## Maximum gain of graded and abrupt wide-gap emitters

An n-p-n transistor has an n-type emitter (index E) whose band gap exceeds that of its p-type base (index B). The problems below find the largest common-emitter gain $\beta=J_C/J_B$ of this structure, first with a graded and then with an abrupt emitter junction.

**Conventions and premises.** Current densities are magnitudes and $q>0$. The band offsets are

$$\Delta E_g=E_{gE}-E_{gB}=\Delta E_c+\Delta E_v ,$$

where $\Delta E_c>0$ means that the conduction-band edge steps down on passing from emitter to base, and $\Delta E_v>0$ means that the valence-band edge steps up. The dopings $N_E$ and $N_B$ are uniform and fully ionized, carriers obey Boltzmann statistics, and injection is at low level. The neutral emitter and base have widths $W_E$ and $W_B$ and carry minority carriers by diffusion. The emitter junction has forward bias $V$ with $qV\gg kT$, so terms smaller by $e^{-qV/kT}$ are dropped. The emitter contact holds the excess hole density at zero, and the reverse-biased collector holds the electron density at the far edge of the base at zero. The hole quasi-Fermi level is flat from the base to the edge of the neutral emitter. Recombination is absent until Problem 5.

### Problem 1. The two injected currents

In a graded junction the composition changes gradually enough that no conduction-band spike limits the flow, and the electron quasi-Fermi level is flat from the emitter to the edge of the neutral base. Find the electron current into the base and the hole current into the emitter.

**Solution.** With effective densities of states $N_c$ and $N_v$, the carrier densities are

$$n=N_c\,e^{-(E_c-F_n)/kT},\qquad p=N_v\,e^{-(F_p-E_v)/kT}.$$

Their product is

$$np=n_i^2\,e^{(F_n-F_p)/kT},\qquad n_i^2=N_cN_v\,e^{-E_g/kT}.$$

At both edges of the junction $F_n-F_p=qV$. The majority density equals the doping there, so the minority densities are

$$n_B(0)=\frac{n_{iB}^2}{N_B}\,e^{qV/kT},\qquad p_E(0)=\frac{n_{iE}^2}{N_E}\,e^{qV/kT}.$$

Without recombination the diffusion current is constant in each neutral region, so each injected density falls linearly to zero across its region. The slopes give

$$J_d=\frac{qD_{nB}}{W_B}\frac{n_{iB}^2}{N_B}\,e^{qV/kT},\qquad J_p=\frac{qD_{pE}}{W_E}\frac{n_{iE}^2}{N_E}\,e^{qV/kT}.$$

Here $J_d$ is the electron current set by diffusion through the base.

### Problem 2. Gain of the graded emitter

Find the gain when hole injection into the emitter is the whole base current.

**Solution.** The collector current is $J_d$ and the base current is $J_p$. The bias factor cancels in their ratio:

$$\beta_{gr}=\frac{J_d}{J_p}=\frac{N_ED_{nB}W_E}{N_BD_{pE}W_B}\,\frac{n_{iB}^2}{n_{iE}^2}.$$

Inserting $n_i^2$ for each side gives

$$\boxed{\beta_{gr}=\frac{N_ED_{nB}W_E}{N_BD_{pE}W_B}\,\frac{(N_cN_v)_B}{(N_cN_v)_E}\,e^{\Delta E_g/kT}}$$

The whole gap difference stands in the exponent, and its division between the two bands does not matter. If the gaps and densities of states were equal, the first fraction alone would remain.

### Problem 3. Barriers of the abrupt junction

Let the composition now change at a plane. The bands bend by $q\phi_E$ on the emitter side and by $q\phi_B$ on the base side, with $\phi_E+\phi_B=V_{bi}-V>0$. Find the built-in voltage $V_{bi}$, the division of the band bending in the depletion approximation, and the electron density at the emitter side of the plane.

**Solution.** Measure energy from the conduction-band edge of the neutral emitter. The conduction-band edge then takes these values:

- emitter side of the plane: $q\phi_E$
- base side of the plane: $q\phi_E-\Delta E_c$
- neutral base: $q(\phi_E+\phi_B)-\Delta E_c$

The first value is the top of the spike. It lies above the conduction-band edge of the neutral base when $\Delta E_c>q\phi_B$.

At equilibrium the electron density in the neutral base follows from the third value with $\phi_E+\phi_B=V_{bi}$, and it must equal $n_{iB}^2/N_B$:

$$N_E\frac{N_{cB}}{N_{cE}}\,e^{-(qV_{bi}-\Delta E_c)/kT}=\frac{N_{cB}N_{vB}}{N_B}\,e^{-E_{gB}/kT}.$$

Solving for $V_{bi}$ and using $E_{gB}+\Delta E_c=E_{gE}-\Delta E_v$ gives

$$qV_{bi}=E_{gE}-\Delta E_v+kT\ln\frac{N_EN_B}{N_{cE}N_{vB}}.$$

For the division of the bending, let the depleted layers have widths $x_E$ and $x_B$ and relative permittivities $\epsilon_E$ and $\epsilon_B$. Charge balance requires $N_Ex_E=N_Bx_B$. Integrating the linear field in each layer gives $\phi_E=qN_Ex_E^2/(2\epsilon_E\epsilon_0)$ and $\phi_B=qN_Bx_B^2/(2\epsilon_B\epsilon_0)$. Hence

$$\phi_B=f_B\,(V_{bi}-V),\qquad f_B=\frac{N_E\epsilon_E}{N_E\epsilon_E+N_B\epsilon_B}.$$

With the electron quasi-Fermi level flat on the emitter side, the density at the top of the spike is

$$n_s=N_E\,e^{-q\phi_E/kT}.$$

### Problem 4. Gain of the abrupt emitter

Electrons at the spike have a Maxwellian velocity distribution and one effective mass $m^*$ for motion normal to the plane. Every electron that reaches the plane from the emitter crosses it, and none tunnels through the spike. The electron quasi-Fermi level may drop at the plane but is flat in the depleted layer of the base. Find the emission current, its combination with diffusion in the base, and the gain.

**Solution.** *Emission velocity.* The flux towards the base is the half-range average

$$n_s\int_0^\infty v_x\sqrt{\frac{m^*}{2\pi kT}}\;e^{-m^*v_x^2/2kT}\,dv_x=n_sv,\qquad v=\sqrt{\frac{kT}{2\pi m^*}}.$$

The forward emission current is therefore $J_s=qvN_E\,e^{-q\phi_E/kT}$.

*Emission and diffusion in series.* Let the electron quasi-Fermi level drop by $\delta$ at the plane, and write $y=e^{-\delta/kT}$. All electron densities on the base side are then smaller by the factor $y$ than they would be without the drop. The return flux is proportional to the density on the base side. By detailed balance it equals the forward flux at $\delta=0$, so it is $yJ_s/q$. The net current through the plane must equal the current through the base:

$$J_n=J_s(1-y)=J_dy .$$

Elimination of $y$ gives

$$\frac1{J_n}=\frac1{J_s}+\frac1{J_d}.$$

*Gain.* The drop concerns electrons, so $J_p$ keeps the value found in Problem 1. Dividing by it, with $\beta_{sp}=J_s/J_p$, gives

$$\frac1{\beta_{ab}}=\frac1{\beta_{gr}}+\frac1{\beta_{sp}}.$$

To evaluate $\beta_{sp}$, put $V=V_{bi}-\phi_E-\phi_B$ into $J_p$ and use the result for $V_{bi}$:

$$J_p=\frac{qD_{pE}}{W_E}\,N_B\frac{N_{vE}}{N_{vB}}\,e^{-(q\phi_E+q\phi_B+\Delta E_v)/kT}.$$

The factor with $\phi_E$ cancels in the ratio, which leaves

$$\boxed{\beta_{sp}=\frac{N_E\,v\,W_E}{N_BD_{pE}}\,\frac{N_{vB}}{N_{vE}}\,e^{(\Delta E_v+q\phi_B)/kT}}$$

When $J_s\ll J_d$ the spike limits the current and $\beta_{ab}\to\beta_{sp}$. Compared with the graded result, $v$ has replaced $D_{nB}/W_B$, the ratio of the conduction-band densities of states has dropped out, and $\Delta E_v+q\phi_B$ has replaced $\Delta E_g$. If the base is doped so much more heavily than the emitter that $q\phi_B\ll kT$, the exponent becomes $\Delta E_v/kT$.

The two limits compare as

$$\frac{\beta_{sp}}{\beta_{gr}}=\frac{J_s}{J_d}=\frac{vW_B}{D_{nB}}\,\frac{N_{cE}}{N_{cB}}\,e^{-(\Delta E_c-q\phi_B)/kT}.$$

### Problem 5. Why these gains are maxima

Let electrons in the neutral base recombine with diffusion length $L_B$. Show that the gain cannot exceed the values found above.

**Solution.** With $z=W_B/L_B$, the solution of $n''=n/L_B^2$ that vanishes at the collector is

$$n(x)=n(0)\,\frac{\sinh[(W_B-x)/L_B]}{\sinh z}.$$

Its slopes at the two edges give the current entering the base and the current leaving it:

$$J_{in}=J_d\,y\,z\coth z,\qquad J_C=\frac{J_d\,y\,z}{\sinh z}.$$

Equating $J_{in}$ to $J_s(1-y)$ yields $y=J_s/(J_s+J_dz\coth z)$. The base current is now $J_p+J_{in}-J_C$. Division by $J_C$ gives

$$\frac1\beta=\frac{\sinh z}{z}\,\frac1{\beta_{gr}}+\frac{\cosh z}{\beta_{sp}}+\cosh z-1 .$$

The power series of $\sinh z/z$ and $\cosh z$ start with 1 and have positive terms. Hence $1/\beta\ge1/\beta_{gr}+1/\beta_{sp}$, with equality in the limit $z\to0$. For the graded junction the term with $\beta_{sp}$ is absent, and $\beta\le\beta_{gr}$ follows in the same way.

### Problem 6. A Si emitter on a Si$_{0.8}$Ge$_{0.2}$ base

Evaluate the maximum gain at 300 K and $V=$ 0.6 V for a model transistor with a Si emitter and a Si$_{0.8}$Ge$_{0.2}$ base. Compare the graded junction with abrupt junctions that divide the same $\Delta E_g$ differently, and find the conduction-band offset at which the abrupt junction has half the graded gain.

**Data.** The emitter has the compiled Si values $E_{gE}=$ 1.12 eV (300 K; Wing 2021) and $\epsilon_E=$ 11.7 (300 K; Ioffe Institute). All other parameters are assumed, so the gains belong to the model:

| Assumed parameter | Emitter | Base |
|---|---|---|
| Doping (cm$^{-3}$) | 10¹⁷ | 2 × 10¹⁸ |
| $N_c$ (cm$^{-3}$) | 3 × 10¹⁹ | 2 × 10¹⁹ |
| $N_v$ (cm$^{-3}$) | 2 × 10¹⁹ | 10¹⁹ |
| Minority diffusion coefficient (cm$^2$/s) | 5 | 10 |
| Neutral width (nm) | 200 | 50 |

Also assumed are $\Delta E_g=$ 0.17 eV, $\epsilon_B=$ 13 and $m^*=$ 0.3 $m_e$. The abrupt junctions have the assumed offsets $\Delta E_c=$ 0.02, 0.06 and 0.10 eV.

**Solution.** *Injection level.* Problem 1 gives $n_B(0)/N_B=$ 6.6 × 10⁻⁵ and $p_E(0)/N_E=$ 1.1 × 10⁻⁴. Both ratios are below one thousandth, as low-level injection requires.

*Graded junction.* The factor from doping, diffusion and widths is 0.400, which is less than 1. The density-of-states factor is 0.333, and the exponential is 718. Their product is

$\beta_{gr}=$ 95.7.

The gap difference thus raises the gain above 1 although the base is doped more heavily than the emitter. The currents behind this ratio are $J_d=$ 42.3 A/cm$^2$ and $J_p=$ 0.442 A/cm$^2$.

*Abrupt junctions.* The emission velocity is $v=$ 4.91 × 10⁶ cm/s, and the diffusion velocity it replaces is $D_{nB}/W_B=$ 2.00 × 10⁶ cm/s. The base takes the fraction $f_B=$ 0.0431 of the band bending. The formulas of Problems 3 and 4 then give:

| $\Delta E_c$ (eV) | $\Delta E_v$ (eV) | $q\phi_B$ (meV) | $\beta_{sp}$ | $\beta_{ab}$ |
|---|---|---|---|---|
| 0.02 | 0.15 | 7.79 | 220 | 66.7 |
| 0.06 | 0.11 | 9.51 | 50.0 | 32.8 |
| 0.10 | 0.07 | 11.2 | 11.4 | 10.2 |

In the first row $\beta_{sp}>\beta_{gr}$, so diffusion through the base is the stronger limit. In the other two rows the order is reversed and the spike is the stronger limit.

*Offset for half the graded gain.* This requires $\beta_{sp}=\beta_{gr}$. At fixed $\Delta E_g$ and $V$, the bending in the base depends on the offset through

$$q\phi_B=f_B\,(A+\Delta E_c),\qquad A=E_{gB}+kT\ln\frac{N_EN_B}{N_{cE}N_{vB}}-qV .$$

Setting the ratio $\beta_{sp}/\beta_{gr}$ of Problem 4 to 1 gives a linear equation for $\Delta E_c$, with solution

$$\Delta E_c^*=\frac{1}{1-f_B}\left[f_BA+kT\ln\frac{vW_BN_{cE}}{D_{nB}N_{cB}}\right].$$

For the model, $\Delta E_c^*=$ 0.0425 eV. At fixed $\Delta E_g$ and $V$, $\beta_{sp}$ varies as $e^{-(1-f_B)\Delta E_c/kT}$, so a larger conduction-band offset lowers the gain of the abrupt junction.

The maximum gain $\beta$ is plotted on a logarithmic scale against $\Delta E_c$, with $\Delta E_g=$ 0.17 eV, $V=$ 0.6 V, $T=$ 300 K and the other model parameters held fixed. The limits $\beta_{gr}$ and $\beta_{sp}$ cross at $\Delta E_c^*$, where $\beta_{ab}$ is half of either. At larger offsets $\beta_{ab}$ approaches the falling line of $\beta_{sp}$.

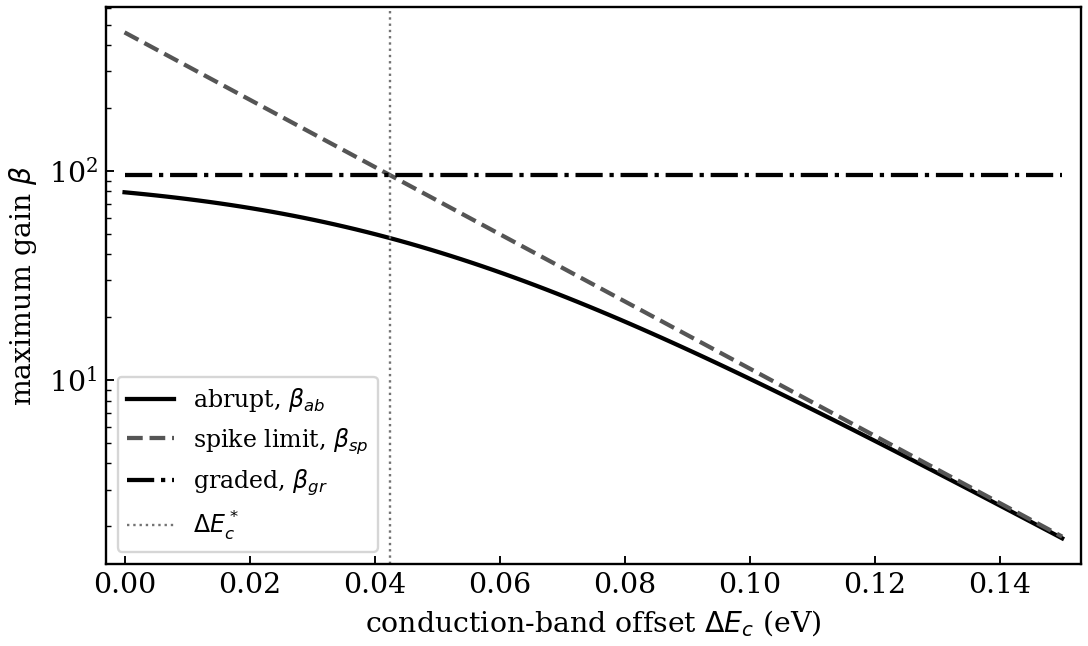

*Recombination.* With an assumed diffusion length $L_B=$ 1000 nm, the result of Problem 5 lowers the gain in the first row from its maximum 66.7 to 61.5.